# When the pump is chirped: purity of heralded photons behind a silicon spiral

A silicon spiral turns two pump photons into a signal and an idler photon. Let $x$ and $y$ be their angular-frequency detunings from the centres of their filters. If the joint amplitude after the filters is proportional to $\exp(-ax^2-by^2-2cxy)$, with real coefficients, $a,b>0$ and $ab>c^2$, the heralded signal photon has purity

$$P_0=\sqrt{1-\frac{c^2}{ab}} .$$

The assumption examined here is that the coefficients are real. Let them be complex:

$$f(x,y)=\exp\!\left[-(a+i\alpha)x^2-(b+i\beta)y^2-2(c+id)xy\right],$$

where all letters other than $i$ and $f$ stand for real quantities, and $a$, $b$, $c$ obey the same conditions as before.

**Premises.** At most one pair is created per pulse. The herald detector responds equally to all filtered idler frequencies and its time of detection is not used. Purity refers to the one-photon part of the heralded signal state, normalised to unit trace.

> **Predict.** Which of the phases $\alpha$, $\beta$, $d$ can change the purity?

The factors $e^{-i\alpha x^2}$ and $e^{-i\beta y^2}$ each act on one photon. They are local unitary operations, so they leave the purity unchanged. The phase $e^{-2idxy}$ links the two photons, and $d$ is the one to follow.

## Where the assumption enters

Tracing over the idler gives the signal density matrix

$$\rho(x,x')=\frac1N\int f(x,y)\,f^*(x',y)\,dy,\qquad N=\iint|f|^2\,dx\,dy=\frac{\pi}{2\sqrt{ab-c^2}} .$$

All integrals run over the real line. The purity is

$$P=\operatorname{Tr}\rho^2=\frac1{N^2}\int f(x,y)f^*(x',y)f(x',y')f^*(x,y')\,dx\,dx'\,dy\,dy' .$$

In this product $\alpha$ and $\beta$ cancel, as predicted. Now introduce sums and differences:

$$u=\frac{x+x'}{\sqrt2},\quad w=\frac{x-x'}{\sqrt2},\quad p=\frac{y+y'}{\sqrt2},\quad m=\frac{y-y'}{\sqrt2}.$$

They give $xy+x'y'=up+wm$ and $x'y+xy'=up-wm$. The first combination is multiplied by $c+id$, the second by $c-id$, so the exponent becomes

$$-\left(2au^2+2bp^2+4c\,up\right)-\left(2aw^2+2bm^2+4id\,wm\right).$$

> **Predict.** Which bracket loses its cross term when the coefficients are real?

The second one. This is where the assumption enters: $d=0$ decouples the differences $w$ and $m$. With $d$ retained, the two double integrals are

$$\frac{\pi}{2\sqrt{ab-c^2}}=N\qquad\text{and}\qquad\frac{\pi}{2\sqrt{ab+d^2}} .$$

Dividing their product by $N^2$ gives

$$\boxed{P=\sqrt{\frac{ab-c^2}{ab+d^2}}=\frac{P_0}{\sqrt{1+d^2/(ab)}}}$$

Setting $d=0$ recovers $P_0$. Unit purity now requires both $c=0$ and $d=0$.

## The first correction

> **Predict.** Does the correction start at first or second order in $d$?

The boxed formula contains $d^2$, so the sign of $d$ has no effect and the linear term is absent. Expanding about $d=0$,

$$P=P_0\left(1-\frac{d^2}{2ab}\right)+O(d^4).$$

The first correction is therefore a loss, $\delta=P_0\,d^2/(2ab)$.

The joint intensity $|f|^2=\exp(-2ax^2-2by^2-4cxy)$ does not contain $d$. A purity calculated from this intensity with the phase set to zero is $P_0$, which exceeds $P$ whenever $d\ne0$.

## A chirped pump in the spiral

Take the field convention $e^{-i\omega t}$ and a Gaussian pump with spectral amplitude

$$g(\nu)=\exp\!\left[-\frac{\nu^2}{4\sigma_p^2}+\frac{i\phi\nu^2}{2}\right]=\exp\!\left[-\frac{(1-i\kappa)\nu^2}{4\sigma_p^2}\right],\qquad \kappa=2\phi\sigma_p^2 .$$

Here $\nu$ is the pump detuning, $\sigma_p$ is the standard deviation of the intensity spectrum in angular frequency, and $\phi$ is the group-delay dispersion acquired before the spiral.

The model takes the phase-matching factor as constant over the pump band and the filter passbands, and it leaves out nonlinear phase shifts. The filter centres satisfy energy conservation with the pump centre. The pair amplitude before filtering is then a convolution:

$$\int g(\nu)\,g(x+y-\nu)\,d\nu\;\propto\;\exp\!\left[-\frac{(1-i\kappa)(x+y)^2}{8\sigma_p^2}\right].$$

Each filter multiplies the amplitude by a Gaussian, $e^{-x^2/(4\sigma_f^2)}$ or $e^{-y^2/(4\sigma_f^2)}$, so $\sigma_f$ is the standard deviation of its intensity transmission. Reading off the coefficients,

$$a=b=\frac1{4\sigma_f^2}+\frac1{8\sigma_p^2},\qquad c=\frac1{8\sigma_p^2},\qquad d=-\kappa c .$$

With $r=\sigma_f^2/\sigma_p^2$, the ratio $c/a$ equals $r/(2+r)$. Hence

$$P_0=\frac{2\sqrt{1+r}}{2+r},\qquad P=\frac{P_0}{\sqrt{1+\kappa^2r^2/(2+r)^2}},\qquad \delta=\frac{P_0}{2}\left(\frac{\kappa r}{2+r}\right)^2 .$$

> **Predict.** The filters are narrower than the pump, so $P_0$ lies close to 1 in the case below. Must the chirp loss $\delta$ then be smaller than the impurity $1-P_0$?

Compare them. From $1-P_0^2=r^2/(2+r)^2$,

$$\frac{\delta}{1-P_0}=\frac{\kappa^2P_0(1+P_0)}2 .$$

This ratio grows as $\kappa^2$, so a sufficiently strong chirp makes $\delta$ the larger of the two.

## How large is it?

Let the pump intensity spectrum have a full width at half maximum of 200 GHz and each filter's intensity transmission one of 100 GHz, both in ordinary frequency. A full width $\Delta$ converts to $\sigma=\pi\Delta/\sqrt{2\ln2}$. Take an assumed group-delay dispersion $\phi=$ 4 ps². The results belong to this model circuit.

| Quantity | Value |
|---|---|
| Width ratio squared, $r$ | 0.250 |
| Chirp parameter, $\kappa$ | 2.28 |
| Purity with real coefficients, $P_0$ | 0.9938 |
| First correction, $-\delta$ | −0.0318 |
| Purity to first correction, $P_0-\delta$ | 0.9620 |
| Purity from the full formula, $P$ | 0.9634 |

The chirp loss $\delta$ is 5.14 times the impurity $1-P_0$. In this circuit, the phase omitted by the real-coefficient formula costs more purity than the cross term that the formula includes.

The group-delay dispersion $\phi$ is varied in the plot, with the full widths held at 200 GHz for the pump and 100 GHz for each filter; the vertical line marks the 4 ps² of the table. The real-coefficient value $P_0$ stays constant while the full purity $P$ falls away from it. The first correction follows $P$ closely at small $\phi$ and overstates the loss at larger $\phi$.

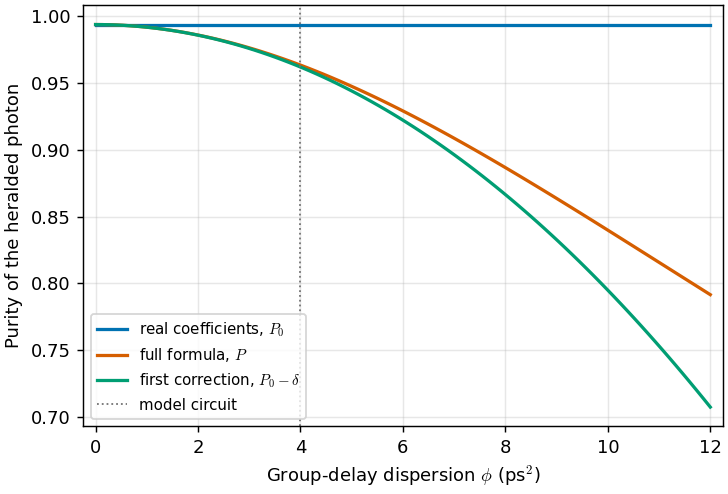

> **Predict.** Keep the same chirped pump and halve both filter widths. By what factor does $\delta$ fall?

Substituting $\kappa r=2\phi\sigma_f^2$ gives

$$\delta=\frac{2P_0\,\phi^2\sigma_f^4}{(2+r)^2}.$$

The factor $\sigma_f^4$ alone would give 16. Because $r$ and $P_0$ also change, the loss falls by a factor of 13.4, to 0.00238. Narrower filters thus suppress the chirp loss as well as the impurity from the real cross term. Removing the pump's quadratic phase sets $\kappa=0$ and restores $P=P_0$ at the original filter width.